# Partial-wave increments for screened and long-range interactions

Two electrons in a singlet state move in a common central potential, with $H_0=-\tfrac12(\nabla_1^2+\nabla_2^2)+U(r_1)+U(r_2)$ in atomic units. The potential $U$ is smooth away from the origin, is at most Coulomb-singular there, and vanishes at infinity. The ground state $\Phi_0(r_1,r_2)=\phi(r_1)\phi(r_2)$, of energy $E_0$, is real and normalised, decays exponentially, and lies a gap $g>0$ below the rest of the spectrum.

The interaction $V(r_{12})$ is treated in second-order perturbation theory, and $H_0$ is held fixed when $V$ is changed. With $\theta$ the angle between the two position vectors, write

$$V=\sum_l v_l(r_1,r_2)P_l(\cos\theta),\qquad \lambda=l+\tfrac12,\qquad M_j=\int_0^\infty|\Phi_0(r,r)|^2r^j\,dr .$$

The increment $\Delta E_l$ is the contribution of wave $l$ to the second-order energy. Expansions in $1/\lambda$ are asymptotic and are integrated term by term.

## Problem 1. The radial equation

For $l\ge1$, write the first-order equation in the variables $r=\sqrt{r_1r_2}$ and $u=\ln(r_1/r_2)$, and express $\Delta E_l$ through its solution.

**Solution.** The first-order function obeys $(H_0-E_0)\psi=-(V-E_1)\Phi_0$, and the second-order energy is $\langle\Phi_0|V-E_1|\psi\rangle$. Since $P_l(\cos\theta)$ is an eigenfunction of the squared angular momentum of either electron, the waves decouple, and the first-order energy $E_1$ drops out for $l\ge1$.

Write wave $l$ of $\psi$ as $fP_l/r$ and put $w=rv_l$. The operator $-\nabla_i^2$ turns $r_i^{-1/2}fP_l$ into $r_i^{-5/2}(\lambda^2-D_i^2)fP_l$, where $D_i=r_i\,\partial/\partial r_i$. With $r_{1,2}=re^{\pm u/2}$ and $D=r\partial_r$ we have $D_{1,2}=\tfrac12D\pm\partial_u$, so

$$[\mathcal T+U(r_1)+U(r_2)-E_0]f=-w\Phi_0,\qquad \mathcal T=\frac{\cosh u\,(\lambda^2-\partial_u^2-\tfrac14D^2)+\sinh u\,\partial_uD}{r^2}.\tag{1}$$

The integral of $P_l^2$ over the directions of both electrons is $8\pi^2/\lambda$, and $r_1^2r_2^2\,dr_1dr_2=r^5\,dr\,du$. Hence

$$\Delta E_l=\frac{8\pi^2}{\lambda}\int_0^\infty r^3\,dr\int_{-\infty}^{\infty}\Phi_0\,wf\,du.\tag{2}$$

## Problem 2. The local increment

Find the leading term of (2) for large $\lambda$ when $w$ varies on the scale $u\sim1/\lambda$. Evaluate it for $V=1/r_{12}$.

**Solution.** Put $s=\lambda u$. Then $\mathcal T=(\lambda^2/r^2)(1-\partial_s^2)+O(1)$. The operator in (1) and $\Phi_0$ are even in $u$, so the corrections proceed in powers of $\lambda^{-2}$. To leading order,

$$f=-\frac{r^2}{\lambda^2}\Phi_0(r,r)\,y(s),\qquad (1-\partial_s^2)y=w,$$

with $y\to0$ at large $|s|$. Insertion in (2) defines the local increment,

$$\Delta E_l^{\rm loc}=-\frac{6\pi^2}{\lambda^4}\int_0^\infty|\Phi_0(r,r)|^2r^5F\,dr,\qquad F=\frac43\int_{-\infty}^\infty wy\,ds=\frac{2}{3\pi}\int_{-\infty}^\infty\frac{|\hat w(p)|^2}{1+p^2}\,dp.\tag{3}$$

The last form follows from Parseval's theorem with $\hat w(p)=\int we^{-ips}ds$.

For the Coulomb interaction $v_l=r_<^l/r_>^{l+1}$, where $r_<$ and $r_>$ are the smaller and the larger radius. Thus $w=e^{-|s|}$, $y=\tfrac12(1+|s|)e^{-|s|}$ and $F=1$, and

$$\Delta E_l=-6\pi^2M_5\,\lambda^{-4}+c_6\,\lambda^{-6}+O(\lambda^{-8}).\tag{4}$$

The constant $c_6$ collects the first corrections to the local increment and is fixed by $H_0$.

## Problem 3. A general interaction

Let $V$ have the three-dimensional Fourier transform $\tilde V(q)=4\pi h(q)/q^2$. Express $F$ through $h$ in the limit $\lambda\to\infty$, with the length scale of $V$ held at a fixed multiple of $r/\lambda$.

**Solution.** Legendre projection gives $w=r\lambda\int_0^\pi VP_l\sin\theta\,d\theta$. Put $\theta=\sigma/\lambda$. By Hilb's formula $P_l\to J_0(\sigma)$, while $r_{12}^2=2r^2(\cosh u-\cos\theta)\to(r/\lambda)^2(s^2+\sigma^2)$, both with corrections of relative order $\lambda^{-2}$. Therefore

$$w=\frac r\lambda\int_0^\infty V\!\left(\frac r\lambda\sqrt{s^2+\sigma^2}\right)J_0(\sigma)\,\sigma\,d\sigma .$$

Regard $\sigma$ and $s$ as cylindrical coordinates. Since $2\pi J_0(\sigma)$ is the azimuthal integral of a plane wave of unit transverse wave number, the transform in $s$ completes a three-dimensional Fourier transform:

$$\hat w=\frac{\lambda^2}{2\pi r^2}\tilde V(q)=\frac{2h(q)}{1+p^2},\qquad q=\frac\lambda r\sqrt{1+p^2}.$$

Then (3) gives

$$F=\frac{8}{3\pi}\int_{-\infty}^\infty\frac{h(q)^2}{(1+p^2)^3}\,dp.\tag{5}$$

At radius $r$, the local increment samples the interaction at wave numbers $q\ge\lambda/r$.

## Problem 4. The screened interaction

For $V=e^{-kr_{12}}/r_{12}$, find $F$, and find the dependence of $\Delta E_l$ on $k$ through order $\lambda^{-6}$.

**Solution.** Here $h=q^2/(q^2+k^2)=(1+p^2)/(\gamma^2+p^2)$, with $\gamma=\sqrt{1+\kappa^2}$ and $\kappa=kr/\lambda$. The residues at $p=i$ and $p=i\gamma$ give

$$F_k=\frac{8}{3\pi}\int_{-\infty}^\infty\frac{dp}{(1+p^2)(\gamma^2+p^2)^2}=\frac{4(1+2\gamma)}{3\gamma^3(1+\gamma)^2}=1-\frac53\kappa^2+O(\kappa^4).\tag{6}$$

In the series $V=1/r_{12}-k+\tfrac12k^2r_{12}-\dots$, each odd power of $k$ multiplies an even power of $r_{12}$. That is a polynomial in $\cos\theta$ and drops out at large $l$. The corrections to (3) therefore depend on $k$ through $\kappa^2$, starting at relative order $\lambda^{-2}\kappa^2$, which at fixed $k$ is order $\lambda^{-8}$ in the energy. Inserting (6) in (3) yields

$$\boxed{\Delta E_l=-6\pi^2M_5\,\lambda^{-4}+\left(c_6+10\pi^2k^2\int_0^\infty|\Phi_0(r,r)|^2r^7dr\right)\lambda^{-6}+O(\lambda^{-8}).}\tag{7}$$

The $\lambda^{-4}$ coefficient is that of (4). Screening first appears as a positive term of order $\lambda^{-6}$.

## Problem 5. The same term from the cusp

Recover the $k^2$ term of (7) from the partial waves of $r_{12}$.

**Solution.** Multiplying the Coulomb expansion by $r_{12}^2$ and using the Legendre recurrence gives the coefficient of $P_l$ in $r_{12}$:

$$(r_{12})_l=\frac r2e^{-\lambda|u|}\left[\frac{e^{-|u|}}{\lambda+1}-\frac{e^{|u|}}{\lambda-1}\right]\to-\frac{r}{\lambda^2}(1+|s|)e^{-|s|}.$$

To leading order the Coulomb solution of Problem 2 is thus $f/r=\tfrac12(r_{12})_l\Phi_0$, which is wave $l$ of Kato's cusp term $\tfrac12r_{12}\Phi_0$.

The increment is quadratic in $V$. Adding $\tfrac12k^2r_{12}$ therefore changes it, at order $k^2$, by twice the matrix element of this addition between $\Phi_0$ and the Coulomb solution:

$$2\cdot\frac{k^2}{2}\cdot\frac12\cdot\frac{8\pi^2M_7}{\lambda^6}\int_{-\infty}^\infty(1+|s|)^2e^{-2|s|}\,ds=\frac{10\pi^2k^2M_7}{\lambda^6},$$

since the integral equals $5/2$.

## Problem 6. The long-range interaction

For $V=\operatorname{erf}(\mu r_{12})/r_{12}$, (a) find $F$, and (b) prove, without the local limit, that $\Delta E_l$ falls faster than any power of $l$.

**Solution.** (a) Now $h=e^{-q^2/4\mu^2}$, and (5) becomes

$$\boxed{F_\mu=e^{-b}\,\frac{8}{3\pi}\int_{-\infty}^\infty\frac{e^{-bp^2}}{(1+p^2)^3}\,dp\le e^{-b},\qquad b=\frac{\lambda^2}{2\mu^2r^2}.}\tag{8}$$

The contribution of radius $r$ is damped by $\exp[-\lambda^2/(2\mu^2r^2)]$. The remaining factor equals 1 at $b=0$ and behaves as $8/(3\sqrt{\pi b})$ at large $b$. Three derivatives with respect to $b$ leave a Gaussian integral, $F_\mu'''=-8e^{-b}/(3\sqrt{\pi b})$. Integrating back from $b=\infty$ gives

$$F_\mu=\left(1-\tfrac43b+\tfrac43b^2\right)\operatorname{erfc}\sqrt b+\left(2-\tfrac43b\right)\sqrt{b/\pi}\;e^{-b}.\tag{9}$$

(b) For $l\ge1$ the source $v_lP_l\Phi_0$ is orthogonal to $\Phi_0$, so $|\Delta E_l|\le\|v_lP_l\Phi_0\|^2/g$. Let $x=\cos\theta$ and $\Lambda=-\partial_x(1-x^2)\partial_x$, so that $\Lambda P_l=l(l+1)P_l$. Wave $l$ of $\Lambda^jV$ is $[l(l+1)]^jv_lP_l$, and the norm of one wave cannot exceed that of the sum. Hence

$$|\Delta E_l|\le\frac{\|\Phi_0\Lambda^jV\|^2}{g\,[l(l+1)]^{2j}}.\tag{10}$$

In the representation

$$V=\frac2{\sqrt\pi}\int_0^\mu e^{-t^2(r_1^2+r_2^2-2r_1r_2x)}\,dt$$

each derivative with respect to $x$ brings down a factor $2t^2r_1r_2\le2\mu^2r_1r_2$, and the exponential is at most 1. So $\Lambda^jV$ is bounded by a polynomial in $r_1r_2$. Because $\Phi_0$ decays exponentially, the norm in (10) is finite for every $j$, which proves the claim.

## Problem 7. A donor pair in doped silicon

Model two electrons bound to a close pair of donors in Si by setting the donor separation to zero, which leaves one centre of charge $Z=2$. Take a single isotropic band with an assumed mass $m^*$ of 0.3 $m_e$, and the static dielectric constant $\varepsilon=$ 11.7 (compiled value, Ioffe Institute). Free carriers of density $n=$ 5 × 10¹⁷ cm$^{-3}$ at $T=$ 300 K screen the charges, and are assumed to do so statically and linearly, with Boltzmann statistics.

For $U$ use the hydrogenic potential $-\zeta/r$ whose ground orbital minimises the one-electron energy in the screened attraction $-Ze^{-kr}/r$. Find the increments of this model, and the cutoff $L$ at which the leading term of the omitted energy drops below 0.001 meV. Compare with the long-range interaction.

**Solution.** The preceding formulas hold with the units of length and energy

$$a^*=\varepsilon\frac{m_e}{m^*}a_0,\qquad E^*=\frac{m^*}{m_e}\frac{E_h}{\varepsilon^2},$$

where $a_0$ is the Bohr radius and $E_h$ the hartree. They equal 2.06 nm and 59.6 meV. The Debye length $\ell_D=(\varepsilon\varepsilon_0k_BT/ne^2)^{1/2}$ is 5.78 nm, so $k=a^*/\ell_D=$ 0.357.

The orbital $\phi=(\zeta^3/\pi)^{1/2}e^{-\zeta r}$ has the energy $\tfrac12\zeta^2-4Z\zeta^3/(2\zeta+k)^2$ in the screened attraction. Its minimum satisfies $(2\zeta+k)^3=4Z\zeta(2\zeta+3k)$ and lies at $\zeta=$ 1.96. From $|\Phi_0(r,r)|^2=\zeta^6e^{-4\zeta r}/\pi^2$,

$$M_j=\frac{\zeta^6\,j!}{\pi^2(4\zeta)^{j+1}},\qquad A\equiv6\pi^2M_5=\frac{45}{256},\qquad B\equiv10\pi^2k^2M_7=\frac{35k^2}{8\zeta^2}A.$$

The coefficient $A$ does not contain $\zeta$, so the screening of the attraction leaves it unchanged in this model as well. In energy units $A$ is 10.5 meV and $B$ is 1.52 meV.

The table lists the local increments (3) at fixed $\zeta$. The last three columns are ratios to the Coulomb local increment. The long-range column uses an assumed $\mu=$ 2 in units of $1/a^*$.

| $l$ | Coulomb, $A\lambda^{-4}$ (meV) | Screened, from (6) | $1-B/(A\lambda^2)$ | Long-range, from (9) |
|---|---|---|---|---|
| 2 | 0.268 | 0.97749 | 0.97680 | 0.213 |
| 4 | 0.0256 | 0.99291 | 0.99284 | 0.0359 |
| 8 | 0.00201 | 0.99800 | 0.99799 | 0.00101 |
| 16 | 1.41 × 10⁻⁴ | 0.99947 | 0.99947 | 1.31 × 10⁻⁶ |

The screened ratio tends to 1, and the long-range ratio tends to 0.

The plot below shows the magnitudes of the local increments against $\lambda$, treated as continuous, on logarithmic axes at fixed $\zeta=$ 1.96, $k=$ 0.357 and $\mu=$ 2. The screened curve is almost indistinguishable from the Coulomb line $A\lambda^{-4}$, and the small difference between them follows $B\lambda^{-6}$, as (7) predicts. The long-range curve bends downward ever more steeply and follows no power law.

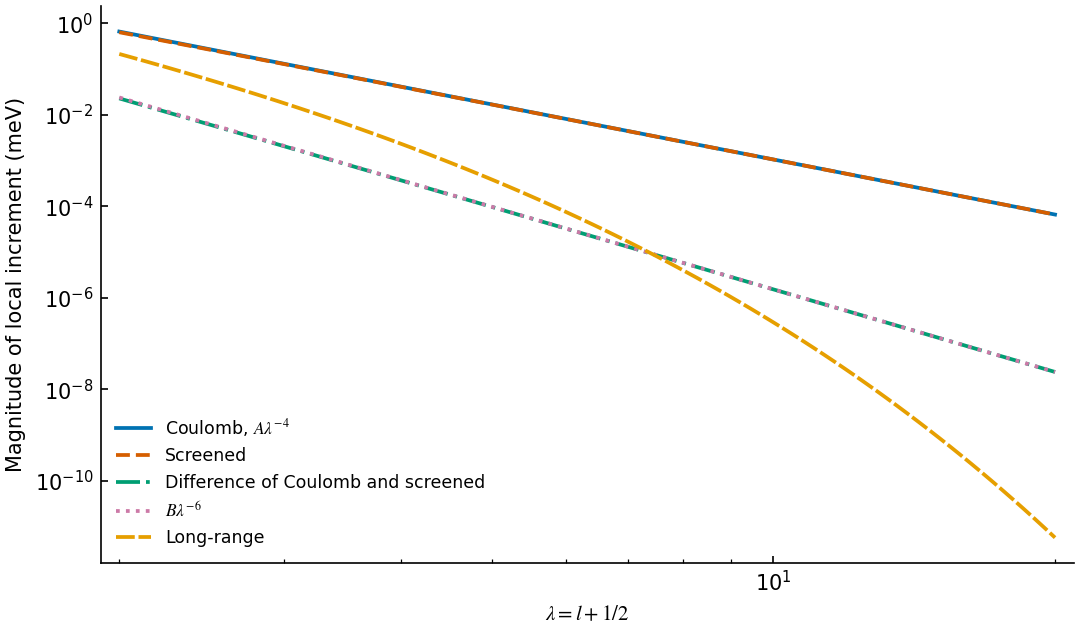

By the midpoint rule, the sum of $\lambda^{-j}$ over $l>L$ has the leading term $(L+1)^{1-j}/(j-1)$. The second-order energy omitted with the screened interaction is therefore

$$\sum_{l>L}\Delta E_l=-\frac{A}{3(L+1)^3}+O\big((L+1)^{-5}\big),$$

and its leading $k$-dependent part is $+B/[5(L+1)^5]$. The first term drops below 0.001 meV in magnitude at $L=$ 15, where the $k$-dependent part is a fraction 3.4 × 10⁻⁴ of it.

Free-carrier screening thus leaves the model donor pair with the $(L+1)^{-3}$ extrapolation law and the coefficient of the bare repulsion. With the long-range interaction, by (10), the omitted energy falls faster than any power of $L$.